# Mobility limited by remote surface donors

A charged sheet of areal density $N$ lies at distance $d$ from a two-dimensional electron gas of density $n$. If the charges are uncorrelated and the gas screens strongly, the mobility tends to

$$\mu_0=\frac{8e\,(k_Fd)^3}{\pi\hbar N},\qquad k_F=\sqrt{2\pi n},\qquad k_Fd\gg1,\quad q_{TF}d\gg1 .$$

A model with two modes, the two components of the drift, gives this expression as an equality. Comparison with the full scattering integral then shows how the limit is reached.

## Premises and conventions

The system is a model AlGaN/GaN structure with these properties:

- The electrons form an ideal sheet at $z=0$, with one parabolic band of mass $m$, spin degeneracy 2 and one valley. The temperature is zero, so scattering takes place on the Fermi circle.
- Singly charged donors lie in the plane $z=d$ at uncorrelated random positions. The donor charge is $+e$, the electron charge is $-e$, and $e>0$.
- One isotropic relative permittivity $\varepsilon_r$ fills all space, including the region above the donors. This describes a barrier under a thick dielectric of equal permittivity. A free surface is treated further below.
- Scattering is elastic and is taken in the Born approximation. Screening is linear and static, and exchange and correlation are left out of it.

The polarisation charges are uniform sheets. Their Fourier components vanish at every nonzero in-plane wavevector, so they do not deflect electrons. Polarisation charges also sum to zero over the whole structure. If donors and gas carry all the remaining charge, neutrality requires $N=n$. The numerical examples use this equality, while the formulas keep $N$ and $n$ separate.

## The screened potential of one donor

Let $U(q)$ be the Fourier transform of an electron's potential energy in the plane of the gas, and $\delta n(q)$ that of the electron density drawn in by one donor. Electrostatics gives

$$U(q)=-\frac{e^2}{2\varepsilon_0\varepsilon_r q}\left[\exp(-qd)-\delta n(q)\right].$$

At zero temperature the static response for $q\le2k_F$ equals the density of states, so $\delta n=-mU/(\pi\hbar^2)$. Elastic scattering on the Fermi circle stays within this range of $q$. Elimination of $\delta n$ yields

$$U(q)=-\frac{e^2}{2\varepsilon_0\varepsilon_r}\,\frac{\exp(-qd)}{q+q_{TF}},\qquad q_{TF}=\frac{me^2}{2\pi\varepsilon_0\varepsilon_r\hbar^2}.$$

The factor $\exp(-qd)$ restricts $q$ to the order of $1/d$. For $q_{TF}d\gg1$ one may therefore drop $q$ beside $q_{TF}$:

$$U(q)\to-\frac{\pi\hbar^2}{m}\exp(-qd).$$

The permittivity has cancelled. In this limit the gas draws in the charge that a grounded plane would carry, and the density of states converts that charge into a potential energy.

## The two-mode model

**Turning rate.** Let $w(\theta)\,d\theta$ be the rate at which an electron's direction turns by an angle between $\theta$ and $\theta+d\theta$. For uncorrelated donors the squared matrix elements add, and Fermi's golden rule gives

$$w(\theta)=\frac{Nm}{2\pi\hbar^3}\,|U(q)|^2,\qquad q=2k_F\left|\sin\frac{\theta}{2}\right| .$$

For $k_Fd\gg1$ the turns are small and $q\to k_F|\theta|$. The model adopts the limiting form and extends it to all real $\theta$:

$$w(\theta)=\frac{\pi\hbar N}{2m}\exp(-2k_Fd|\theta|).$$

**Diffusion of direction.** Write the distribution as $f=f_0+(-\partial f_0/\partial E)\,g(\varphi,t)$, where $\varphi$ is the direction of the wavevector. Collisions change $g$ at the rate

$$\int w(\theta)\left[g(\varphi+\theta)-g(\varphi)\right]d\theta .$$

Since $w$ is even, the first-order term in $\theta$ vanishes. The model keeps the second-order term, which makes the direction diffuse:

$$\left.\frac{\partial g}{\partial t}\right|_{\rm coll}=D\,\frac{\partial^2g}{\partial\varphi^2},\qquad
D=\frac12\int_{-\infty}^{\infty}\theta^2w(\theta)\,d\theta .$$

With $\int_0^\infty\theta^2\exp(-2k_Fd\,\theta)\,d\theta=1/[4(k_Fd)^3]$ the coefficient is

$$D=\frac{\pi\hbar N}{8m(k_Fd)^3}.$$

**The two modes.** A weak uniform field $\mathbf F$ exerts the force $-e\mathbf F$. To first order in the field it drives $g$ at the rate $-ev_F(F_x\cos\varphi+F_y\sin\varphi)$, with $v_F=\hbar k_F/m$. The second derivative maps $\cos\varphi$ and $\sin\varphi$ each onto minus itself. The ansatz $g=X\cos\varphi+Y\sin\varphi$ therefore closes:

$$\frac{d}{dt}\begin{pmatrix}X\\Y\end{pmatrix}
=-\begin{pmatrix}D&0\\0&D\end{pmatrix}\begin{pmatrix}X\\Y\end{pmatrix}
-ev_F\begin{pmatrix}F_x\\F_y\end{pmatrix}.$$

For constant $\mathbf F$ along $x$ and $X(0)=0$ the solution is

$$X(t)=-\frac{ev_FF_x}{D}\left[1-\exp(-Dt)\right].$$

The momentum relaxation time is thus $\tau=1/D$.

**Mobility.** The density of states $m/(\pi\hbar^2)$ and the angular average of $\cos^2\varphi$, which is $1/2$, give the drift velocity

$$v_x=\frac1n\,\frac{m}{\pi\hbar^2}\,\frac{v_FX}{2}=\frac{X}{\hbar k_F}.$$

In the steady state $v_x=-eF_x/(mD)$. With $\mu=|v_x/F_x|$ the result is

$$\boxed{\mu_0=\frac{e}{mD}=\frac{8e(k_Fd)^3}{\pi\hbar N}
=\frac{8e(2\pi)^{3/2}}{\pi\hbar}\,\frac{n^{3/2}d^3}{N}}$$

Within the two-mode model this is an equality for every positive $k_Fd$. The mass has cancelled: a larger $m$ lowers $D$ in proportion to $1/m$, and the factor $1/m$ in $e/(mD)$ compensates this.

**Origin of the cube.** The total turning rate in the model is

$$\Gamma=\int_{-\infty}^{\infty}w(\theta)\,d\theta=\frac{\pi\hbar N}{2mk_Fd},$$

and the mean square turn is $\langle\theta^2\rangle=1/[2(k_Fd)^2]$. Their product gives $D=\Gamma\langle\theta^2\rangle/2$. One power of $k_Fd$ comes from the rarity of collisions and two come from the smallness of each turn. It follows that $\Gamma\tau=4(k_Fd)^2$, which is the mean number of collisions during one momentum relaxation time.

## Numbers for a thin barrier

Take a gas of density 7 × 10¹² cm$^{-2}$ and a barrier of 15 nm, with $N=n$. The mass is assumed to be 0.2 times the free-electron mass. The relative permittivity is 10.4, the compiled static value for GaN along the $c$ axis (Ioffe Institute). The model uses it as an isotropic value, and assigns it to the barrier as well.

| Quantity | Value |
|---|---|
| $k_F$ | 0.663 nm$^{-1}$ |
| $q_{TF}$ | 0.727 nm$^{-1}$ |
| $k_Fd$ | 9.95 |
| $q_{TF}d$ | 10.9 |
| $\tau=1/D$ | 61.9 ps |
| $\Gamma\tau$ | 396 |
| $\mu_0$ | 5.44 × 10⁵ cm$^2$/(V s) |

The relaxation time depends on the assumed mass, whereas $\mu_0$ does not. Both are results for the model structure with donor scattering alone.

## Comparison with the full scattering integral

Now restore the chord $q=2k_F|\sin(\theta/2)|$, the finite screening wavevector and the finite turns. Because $w$ depends on $\theta$ alone and is even, $\cos\varphi$ and $\sin\varphi$ remain eigenmodes of the collision operator:

$$\int_{-\pi}^{\pi}w(\theta)\left[\cos(\varphi+\theta)-\cos\varphi\right]d\theta
=-\cos\varphi\int_{-\pi}^{\pi}w(\theta)(1-\cos\theta)\,d\theta .$$

The same two modes thus describe the drift, and the relaxation rate $D$ is replaced by

$$\frac1{\tau_{\rm full}}=\frac{Nm}{\pi\hbar^3}\int_0^\pi|U(q)|^2(1-\cos\theta)\,d\theta .$$

Set $\kappa=k_Fd$ and $s=q_{TF}d$. The ratio of the mobility $\mu=e\tau_{\rm full}/m$ to the limiting value obeys

$$\frac{\mu_0}{\mu}=8\kappa^3\int_0^\pi
\frac{(1-\cos\theta)\exp[-4\kappa\sin(\theta/2)]}{\left[1+(2\kappa/s)\sin(\theta/2)\right]^2}\,d\theta .$$

The substitution $y=qd=2\kappa\sin(\theta/2)$ turns this into

$$\frac{\mu_0}{\mu}=4\int_0^{2\kappa}\frac{y^2\exp(-2y)}{(1+y/s)^2\sqrt{1-y^2/(4\kappa^2)}}\,dy .$$

As $\kappa$ and $s$ grow without bound, the right-hand side tends to $4\int_0^\infty y^2\exp(-2y)\,dy=1$. This proves the general statement as a limit.

To find the approach to the limit, expand the integrand to second order in $1/s$ and $1/\kappa$. The upper limit may be moved to infinity, which changes the expansion by exponentially small terms. With the weight $4y^2\exp(-2y)$, the averages of $y$ and $y^2$ are $3/2$ and $3$, so

$$\frac{\mu_0}{\mu}=1-\frac3s+\frac9{s^2}+\frac3{8\kappa^2}+\dots$$

Inversion cancels the terms in $1/s^2$:

$$\frac{\mu}{\mu_0}=1+\frac{3}{q_{TF}d}-\frac{3}{8(k_Fd)^2}+\dots$$

The omitted terms are of third order when $\kappa$ and $s$ grow in proportion. The first correction raises the mobility, because $q+q_{TF}$ exceeds $q_{TF}$ and the potential is weaker than its strong-screening form.

The table compares the integral with this expansion at fixed $n$ and $N$:

| $d$ (nm) | $k_Fd$ | $q_{TF}d$ | $\mu_0$ (cm$^2$/(V s)) | $\mu/\mu_0$, integral | $\mu/\mu_0$, expansion |
|---|---|---|---|---|---|
| 15 | 9.95 | 10.9 | 5.44 × 10⁵ | 1.273 | 1.271 |
| 30 | 19.9 | 21.8 | 4.35 × 10⁶ | 1.137 | 1.137 |
| 60 | 39.8 | 43.6 | 3.48 × 10⁷ | 1.069 | 1.069 |

The ratio falls towards one as the barrier thickens. For the 15 nm barrier the full integral gives $\mu=$ 6.92 × 10⁵ cm$^2$/(V s).

The mobility from the full integral is compared with the limiting value $\mu_0$ as $d$ varies, at fixed $n=N=$ 7 × 10¹² cm$^{-2}$, a mass of 0.2 free-electron masses and $\varepsilon_r=$ 10.4. The ratio falls steeply for thin barriers and then flattens, staying above one over the whole range. At $d=$ 60 nm the mobility still exceeds $\mu_0$ by 6.9 %.

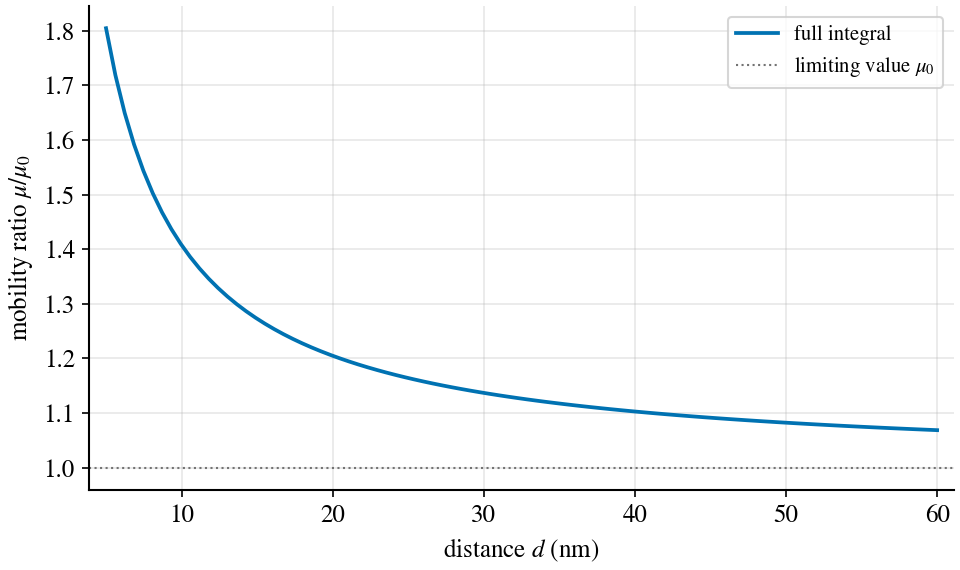

## Donors at a free surface

Let the half-space above the donors have relative permittivity $\varepsilon_2$, and define $r=\varepsilon_2/\varepsilon_r$. For $q_{TF}d\gg1$ the gas acts electrostatically as a grounded plane. The potential is then proportional to $\sinh(qz)$ in the barrier and to $\exp[-q(z-d)]$ above it. Continuity of the potential and Gauss's law at $z=d$ fix the electron density drawn in per donor:

$$\delta n(q)=\frac{1}{\cosh(qd)+r\sinh(qd)} .$$

For $r=1$ this is $\exp(-qd)$, as before. The two-mode model retains its form with the new $\delta n$ in place of the exponential, and gives

$$\mu_r=\frac{2e(k_Fd)^3}{\pi\hbar N\,J(r)},\qquad
J(r)=\int_0^\infty\frac{x^2\,dx}{(\cosh x+r\sinh x)^2}.$$

For $0<r<1$ set $\beta=(1-r)/(1+r)$. Expansion of the integrand in powers of $\exp(-2x)$ and integration term by term yield

$$J(r)=\frac{1}{(1+r)^2}\sum_{k=1}^{\infty}\frac{(-\beta)^{k-1}}{k^2}
=-\frac{\mathrm{Li}_2(-\beta)}{1-r^2},$$

where $\mathrm{Li}_2(x)=\sum_{k\ge1}x^k/k^2$. As $r\to1$, $J\to1/4$ and the coefficient 8 returns.

The scaling $n^{3/2}d^3/N$ therefore holds for any fixed $r$, while the coefficient depends on the medium above the donors. The integrand of $J$ decreases as $r$ increases, so a lower permittivity above the surface reduces the mobility. With vacuum above the model barrier, $\mu_0/\mu_r=4J=$ 2.82. In the strong-screening limit the mobility is then 1.93 × 10⁵ cm$^2$/(V s).

## Exercises

**1. Density and thickness.** Donors and gas obey $N=n$, and the density is halved. By what factor must $d$ change to keep $\mu_0$ fixed?

*Solution.* With $N=n$ the scaling becomes $\mu_0\propto n^{1/2}d^3$. The distance must grow by the factor $2^{1/6}=$ 1.122.

**2. A donor layer of finite thickness.** The same number of donors per area is spread evenly between $z=d-L$ and $z=d$. The permittivity is uniform, and $k_Fz$ and $q_{TF}z$ are large throughout the layer. Find the mobility.

*Solution.* Rates of uncorrelated donors add, and a donor at $z$ contributes in proportion to $z^{-3}$. With $\ell=L/d$,

$$\frac{\mu_0}{\mu}=\frac1L\int_{d-L}^{d}\frac{d^3}{z^3}\,dz=\frac{2-\ell}{2(1-\ell)^2}.$$

For $d=$ 15 nm and $L=$ 5 nm this ratio is 1.88. The donors nearest to the gas contribute the most, so spreading the sheet towards the gas lowers the mobility.